# Double hysteresis loops of an antiferroelectric-like Landau film

A dielectric film of thickness $d$ lies between ideal electrodes, which impose a uniform field $E=V/d$ normal to it. Its state is described by one order parameter, the uniform net polarisation $P$ along the same axis. In SI units and at fixed temperature, the free energy per unit volume in the field is

$$G(P,E)=f(P)-EP,\qquad f(P)=\frac a2P^2-\frac b4P^4+\frac c6P^6,\qquad a,b,c>0. \tag{1}$$

The field is varied quasi-statically, and $P$ obeys the following **switching rule**: it stays in its local minimum of $G$ as long as that minimum exists, and when the minimum disappears it moves downhill, at fixed field, to the next one. The model thus contains neither domains nor thermal activation. Work per unit volume is counted as $\int E\,dP$, without the vacuum term $\varepsilon_0E^2/2$.

We call the film *antiferroelectric-like* if a large field sweep traces a **double loop without remanence**: one hysteresis loop at positive fields and one at negative fields, neither of which reaches $E=0$. The problems below find the coefficients for which this happens and the fields at which the film switches, under the premises just stated.

## Problem 1. Equation of state and scaling

Find the equation of state and the condition for local stability. Show that, in suitable units, the shape of the curve $P(E)$ depends on a single combination of $a$, $b$ and $c$.

**Solution.** The stationary points of $G$ satisfy $\partial G/\partial P=0$, which gives

$$E=aP-bP^3+cP^5. \tag{2}$$

Since $\partial^2G/\partial P^2=f''(P)=dE/dP$, a stationary point is a local minimum where the curve (2) rises and a local maximum where it falls. At the origin the slope is $a>0$. The nonpolar state is therefore locally stable at zero field, with the susceptibility

$$\chi=\frac1{\varepsilon_0}\frac{dP}{dE}\bigg|_{P=0}=\frac1{\varepsilon_0a}. \tag{3}$$

Choose the unit of polarisation $P_0$ so that the cubic and quintic terms of (2) have equal size, $bP_0^3=cP_0^5$, and take this common value as the unit of field:

$$P_0=\sqrt{\frac bc},\qquad E_0=bP_0^3,\qquad t=\frac{aP_0}{E_0}=\frac{ac}{b^2}. \tag{4}$$

With $p=P/P_0$, $e=E/E_0$ and $g=G/(E_0P_0)$, equations (1) and (2) become

$$g(p,e)=\frac t2p^2-\frac14p^4+\frac16p^6-ep,\qquad e=h(p)\equiv tp-p^3+p^5. \tag{5}$$

The shape is fixed by $t$, while $P_0$ and $E_0$ set the scales of the axes. Because $h$ is odd, every result for positive fields has a mirror image under $(p,e)\to(-p,-e)$.

## Problem 2. The switching points

Find the polarisations at which a local minimum disappears, and the values of $a$ for which such points exist.

**Solution.** A minimum disappears by merging with a maximum, where the slope of $h$ vanishes. Completing the square gives

$$h'(p)=t-3p^2+5p^4=5\left(p^2-\frac3{10}\right)^2+t-\frac9{20}. \tag{6}$$

For $t\ge 9/20$ the slope is positive except at isolated points, so $h$ increases strictly. Each field then has one stationary point, and there is no hysteresis.

For $0<t<9/20$ define

$$s=\sqrt{9-20t},\qquad 0<s<3. \tag{7}$$

The slope vanishes at $p=\pm p_-$ and $p=\pm p_+$, where $p_\pm$ are the positive roots of

$$p_\pm^2=\frac{3\pm s}{10}. \tag{8}$$

Both right-hand sides are positive because $s<3$. Multiplying by $P_0^2=b/c$ and using $bs=\sqrt{9b^2-20ac}$ gives the switching points

$$\boxed{P_\pm^2=\frac{3b\pm\sqrt{9b^2-20ac}}{10c}},\qquad a<\frac{9b^2}{20c}. \tag{9}$$

The factorised slope, $h'=5(p^2-p_-^2)(p^2-p_+^2)$, divides the curve into three kinds of branch:

- the **low branch** $|p|<p_-$, which is stable and contains the origin;
- the two **unstable branches** $p_-<|p|<p_+$;
- the two **high branches** $|p|>p_+$, which are stable.

Thus $h$ has a local maximum at $p_-$ and a local minimum at $p_+$. A rising field drives the film off the low branch at $p_-$, and a falling field drives it off the positive high branch at $p_+$.

## Problem 3. Switching fields and the double-loop window

Calculate the forward switching field $E_F$, at which the low branch ends, and the backward switching field $E_B$, at which the positive high branch ends. Find the range of $a$ that gives a double loop without remanence.

**Solution.** Let $u$ stand for either $p_-$ or $p_+$. The condition $h'(u)=0$ gives $t=3u^2-5u^4$, and inserting this in $h$ eliminates $t$:

$$h(u)=2u^3(1-2u^2). \tag{10}$$

By (8), $1-2p_\pm^2=(2\mp s)/5$. The scaled switching fields $e_F=h(p_-)$ and $e_B=h(p_+)$ are therefore

$$e_F=\frac25(2+s)\left(\frac{3-s}{10}\right)^{3/2},\qquad e_B=\frac25(2-s)\left(\frac{3+s}{10}\right)^{3/2}. \tag{11}$$

For the form with dimensions, use instead $cP_\pm^4=(3bP_\pm^2-a)/5$ to eliminate the quintic term of (2):

$$\boxed{E_F=\frac25P_-\left(2a-bP_-^2\right),\qquad E_B=\frac25P_+\left(2a-bP_+^2\right)}. \tag{12}$$

The forward field is positive for all $0<s<3$. It exceeds the backward field, since $h$ falls between $p_-$ and $p_+$. The backward field has the sign of $2-s$, and $s=2$ corresponds to $t=1/4$. Three cases follow.

For $t<1/4$ the backward field is negative. A film that has reached the positive high branch is still on it when the field returns to zero. It retains the polarisation given by the largest zero of $h$,

$$p_r^2=\frac{1+\sqrt{1-4t}}2 .$$

For $t=1/4$ the high branches end at zero field, so the hysteresis reaches $E=0$.

For $1/4<t<9/20$ we have $0<e_B<e_F$. In a rising field the film follows the low branch up to $e_F$ and jumps to the high branch. In a falling field it follows the high branch down to $e_B$ and jumps back to the low branch, along which it returns to the origin. Negative fields produce the mirror image. The absence of remanence also follows from

$$h(p)=p\left[\left(p^2-\tfrac12\right)^2+t-\tfrac14\right], \tag{13}$$

whose bracket is positive for $t>1/4$, so that $p=0$ is the sole stationary point at zero field.

Problem 2 excluded hysteresis for $t\ge9/20$. A double loop without remanence therefore occurs if and only if

$$\boxed{\frac{b^2}{4c}<a<\frac{9b^2}{20c}}. \tag{14}$$

In terms of $s$ this window is $0<s<2$. Problems 4 to 6 take it as a premise.

## Problem 4. How the loops change across the window

(a) Show that both switching fields rise with $t$ while the loop narrows. (b) Show that the ratio $r=E_B/E_F$ determines $t$ uniquely. (c) Find the law by which the loop closes at the upper edge of the window.

**Solution.** (a) Differentiate $h(p_\pm)$ with respect to $t$. The shift of $p_\pm$ contributes nothing because $h'(p_\pm)=0$, and the explicit dependence gives $\partial h/\partial t=p$. Hence

$$\frac{de_F}{dt}=p_-,\qquad \frac{de_B}{dt}=p_+,\qquad \frac{d(e_F-e_B)}{dt}=-(p_+-p_-)<0. \tag{15}$$

At the lower edge, $s=2$, the backward field is zero and $e_F=\tfrac85(1/10)^{3/2}$, which is 0.0506. At the upper edge, $s=0$, the two fields meet at the critical value

$$e_c=\frac45\left(\frac3{10}\right)^{3/2}, \tag{16}$$

which is 0.131.

(b) The scale $E_0$ cancels from the ratio of the fields (11):

$$r(s)=\frac{2-s}{2+s}\left(\frac{3+s}{3-s}\right)^{3/2}. \tag{17}$$

Its logarithmic derivative is

$$\frac{d\ln r}{ds}=-\frac4{4-s^2}+\frac9{9-s^2}=-\frac{5s^2}{(4-s^2)(9-s^2)}, \tag{18}$$

which is negative for $0<s<2$. The ratio falls strictly from $r(0)=1$ to $r(2)=0$. Any pair of fields with $0<E_B<E_F$ thus corresponds to one value of $s$, and to one value $t=(9-s^2)/20$ inside the window.

(c) For small $s$ the right-hand side of (18) is $-5s^2/36$ to leading order. Integration gives $1-r\simeq5s^3/108$, and with $e_F\to e_c$,

$$e_F-e_B=e_F(1-r)\simeq\frac1{27}\left(\frac3{10}\right)^{3/2}(9-20t)^{3/2}. \tag{19}$$

The width vanishes as the $3/2$ power of the distance from the upper edge.

## Problem 5. The jumps and the energy they dissipate

Find the polarisations $P_F$ and $P_B$ at which the forward and backward jumps end. For a cycle from zero field to $E_m>E_F$ and back, find the work supplied, the work recovered and the loop area.

**Solution.** A jump takes place at the fixed field $h(u)$, so it ends on another root of $h(p)=h(u)$. Since $u$ is a double root, $(p-u)^2$ can be divided out. With $t=3u^2-5u^4$,

$$h(p)-h(u)=(p-u)^2\left[p^3+2up^2+(3u^2-1)p+4u^3-2u\right]. \tag{20}$$

By (13), $h$ has the sign of $p$, so a positive field has no root at negative $p$. At positive $p$ the function rises, falls and rises again. The level of its local maximum is therefore met once more, on the high branch, and the level of its local minimum once more, on the low branch. The cubic in (20) accordingly has a single real root in each case: $p_F>p_+$ for $u=p_-$, and $0<p_B<p_-$ for $u=p_+$. The end points are $P_F=P_0p_F$ and $P_B=P_0p_B$.

The free energy drops in the two jumps by

$$\Delta_F=G(P_-,E_F)-G(P_F,E_F)=E_0P_0\int_{p_-}^{p_F}(e_F-h)\,dp,$$

$$\Delta_B=G(P_+,E_B)-G(P_B,E_B)=E_0P_0\int_{p_B}^{p_+}(h-e_B)\,dp. \tag{21}$$

Both drops are positive, because $h<e_F$ inside the first interval and $h>e_B$ inside the second.

Along a stable branch $E\,dP=df$, while a jump contributes its field times the change of polarisation. Let $P_m$ be the polarisation at $E_m$. The work supplied on charging is

$$W_{\rm in}=f(P_-)+E_F(P_F-P_-)+f(P_m)-f(P_F)=f(P_m)+\Delta_F. \tag{22}$$

The work recovered on discharging is

$$W_{\rm out}=f(P_m)-f(P_+)+E_B(P_+-P_B)+f(P_B)=f(P_m)-\Delta_B. \tag{23}$$

Their difference is the area of one loop:

$$W_{\rm loss}=\oint E\,dP=\Delta_F+\Delta_B. \tag{24}$$

It is independent of $E_m$. A full bipolar cycle traverses both loops and dissipates $2W_{\rm loss}$.

## Problem 6. The field of equal free energies

Find in closed form the field $E_M$ at which the low and high states have the same free energy, and the difference between their polarisations at that field.

**Solution.** Let the two minima lie at $p_1<p_2$, with the common value $g_M$. Both are double roots of $g-g_M$. With $\sigma=p_1+p_2$ and $q=p_1p_2$, we therefore seek a factorisation

$$p^6-\tfrac32p^4+3tp^2-6e_Mp-6g_M=(p^2-\sigma p+q)^2(p^2+\lambda p+\mu).$$

The $p^5$ terms give $\lambda=2\sigma$, and the $p^3$ terms then give $\mu=\sigma^2+q$. The terms in $p^4$, $p^2$ and $p$ give, in that order,

$$\sigma^2=\tfrac34(1+2q),\qquad 3t=\sigma^4-\sigma^2q+3q^2,\qquad e_M=\tfrac13\sigma^3q. \tag{25}$$

Eliminating $\sigma$ between the first two relations leaves $t=\tfrac3{16}+\tfrac12q+\tfrac54q^2$. Its positive root yields

$$q=\frac{\sqrt{80t-11}-2}{10},\qquad E_M=E_0\,\frac q3\left[\frac34(1+2q)\right]^{3/2}. \tag{26}$$

Across the window $q$ runs from $1/10$ to $3/10$. The quantity $(p_2-p_1)^2=\sigma^2-4q=\tfrac34-\tfrac52q$ is then positive, so the two roots are real and distinct, and

$$\Delta P=P_0(p_2-p_1)=P_0\sqrt{\tfrac34-\tfrac52q}. \tag{27}$$

The completed factorisation reads

$$g(p,e_M)-g_M=\tfrac16(p-p_1)^2(p-p_2)^2\left[(p+\sigma)^2+q\right]. \tag{28}$$

The right-hand side is non-negative, which proves that $p_1$ and $p_2$ are the global minima. Both are positive, since their sum and product are positive. One lies on the low branch and the other on the positive high branch, and these branches coexist between the switching fields. Hence $E_B<E_M<E_F$. Under the switching rule the film is metastable on the low branch between $E_M$ and $E_F$, and on the high branch between $E_B$ and $E_M$.

## Problem 7. An effective polynomial for a PbZrO₃-type capacitor

To describe a PbZrO₃ capacitor by an effective single-order-parameter polynomial, one can choose $a$, $b$ and $c$ to reproduce the two switching fields and one polarisation of its loop. Carry out this fit for a model film that stands in for such a capacitor. Its parameters are assumed round values, so all results belong to the model and are not data on PbZrO₃.

At 300 K, assume a forward field of 400 kV/cm, a backward field of 200 kV/cm, and a polarisation of 0.4 C/m² just after the forward jump. The assumed thickness is 25 nm.

(a) Find $a$, $b$ and $c$, and verify the window condition.

(b) Find the jumps and the energy balance of a cycle from zero to 600 kV/cm and back.

(c) Assume that $b$ and $c$ are independent of temperature and that $a$ rises linearly with it, with an assumed slope $a'$ of 10⁶ V m/(C K). Find the temperature range of the double loop.

(d) Assume that a fixed built-in field adds to the applied one, $E=V/d+E_{\rm bi}$, with $E_{\rm bi}>0$. At the temperature of the fit, when does the film store a bit at $V=0$? Find the write voltages for $E_{\rm bi}=E_M$.

**Solution.** (a) The ratio of the fields is $r=$ 0.50. Solving (17) gives $s=$ 1.745, and hence $t=$ 0.2977. Equations (8) and (11) give $p_-=$ 0.354, $p_+=$ 0.689 and $e_F=$ 0.0666. The cubic in (20), with $u=p_-$, has the root $p_F=$ 0.826.

The scales follow from the assumed forward field and polarisation: $E_0=E_F/e_F$ is 6.01 MV/cm, and $P_0=P_F/p_F$ is 0.485 C/m². Inverting (4) gives the coefficients, and with them the edges of the window (14):

| Quantity | Value |
|---|---|
| $a=tE_0/P_0$ | 3.69 × 10⁸ V m/C |
| $b=E_0/P_0^3$ | 5.28 × 10⁹ V m⁵/C³ |
| $c=E_0/P_0^5$ | 2.25 × 10¹⁰ V m⁹/C⁵ |
| Lower edge $b^2/(4c)$ | 3.10 × 10⁸ V m/C |
| Upper edge $9b^2/(20c)$ | 5.58 × 10⁸ V m/C |

The fitted $a$ lies between the edges, as Problem 4(b) requires. The three assumed loop features have fixed all three coefficients, so the zero-field susceptibility is a prediction of the fit: by (3), $\chi=$ 306.

(b) The jumps start at the points (9) and end at the roots of the cubic in (20). Their free-energy drops follow from (21).

| | Forward | Backward |
|---|---|---|
| Voltage (V) | 1 | 0.500 |
| Starting polarisation (C/m²) | 0.172 | 0.334 |
| Final polarisation (C/m²) | 0.400 | 0.0568 |
| Drop in $G$ (J/cm³) | 2.44 | 3.24 |

At the peak field, (2) gives $P_m=$ 0.422 C/m². By (22) and (23) the work supplied is 14.6 J/cm³ and the work recovered is 8.94 J/cm³, a fraction 0.612 of it. The loop area (24) is 5.67 J/cm³.

The polarisation in a rising field is compared in the figure with that in a falling field, both obtained from (2) and the switching rule for the fitted film at 300 K ($t=$ 0.2977). At positive fields the film jumps to the high branch at $E_F=$ 400 kV/cm and returns to the low branch only at $E_B=$ 200 kV/cm, enclosing the area $W_{\rm loss}$; negative fields give the mirror image. For $|E|<E_B$ the two sweeps coincide and pass through the origin, so the double loop has no remanence.

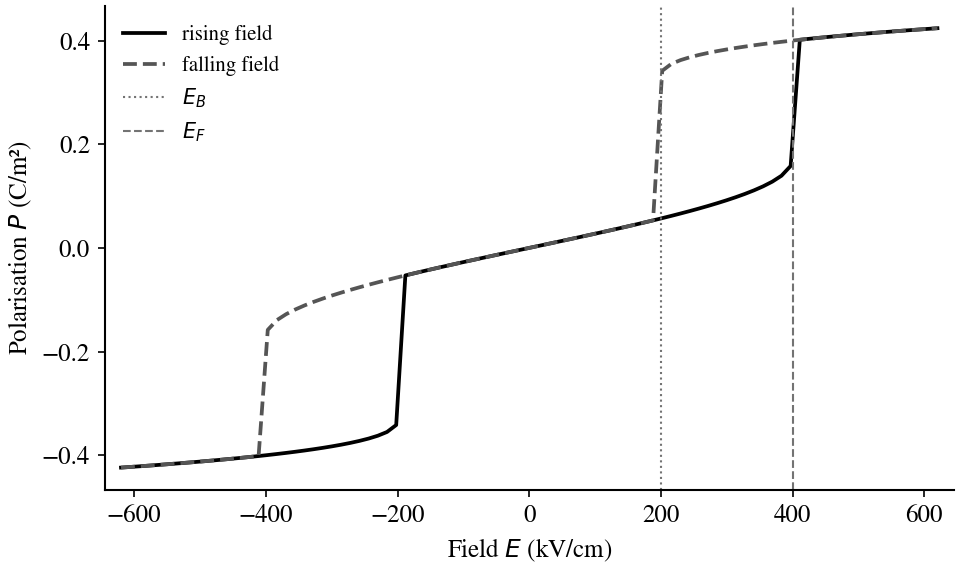

(c) Let $T_{\rm ref}$ be the temperature of the fit and $a_{\rm ref}$ the fitted coefficient, so that $a(T)=a_{\rm ref}+a'(T-T_{\rm ref})$. The window (14) becomes

$$T_{\rm ref}+\frac1{a'}\left(\frac{b^2}{4c}-a_{\rm ref}\right)<T<T_{\rm ref}+\frac1{a'}\left(\frac{9b^2}{20c}-a_{\rm ref}\right). \tag{29}$$

It extends from 241 K to 489 K. At the lower temperature the backward field reaches zero while the forward field is 304 kV/cm, and further cooling produces remanence. On heating, both fields rise according to (15), until the loops close at the field $E_0e_c$ of 790 kV/cm.

(d) At $V=0$ the film is in the field $E_{\rm bi}$. It has two stable states, and so stores a bit, if

$$E_B<E_{\rm bi}<E_F. \tag{30}$$

The high state is written by $V>d\,(E_F-E_{\rm bi})$ and the low state by $V<-d\,(E_{\rm bi}-E_B)$. By the switching rule, either state persists when the voltage returns to zero.

For the fitted film, (26) gives $q=$ 0.158 and $E_M=$ 310 kV/cm, equivalent to a built-in voltage of 0.775 V. With this bias the two stored states have equal free energy, and by (27) their polarisations differ by 0.289 C/m². The model capacitor switches to the high state at +0.225 V and to the low state at −0.275 V. The distance between these thresholds, $d\,(E_F-E_B)$, is independent of the bias and gives a memory window of 0.500 V.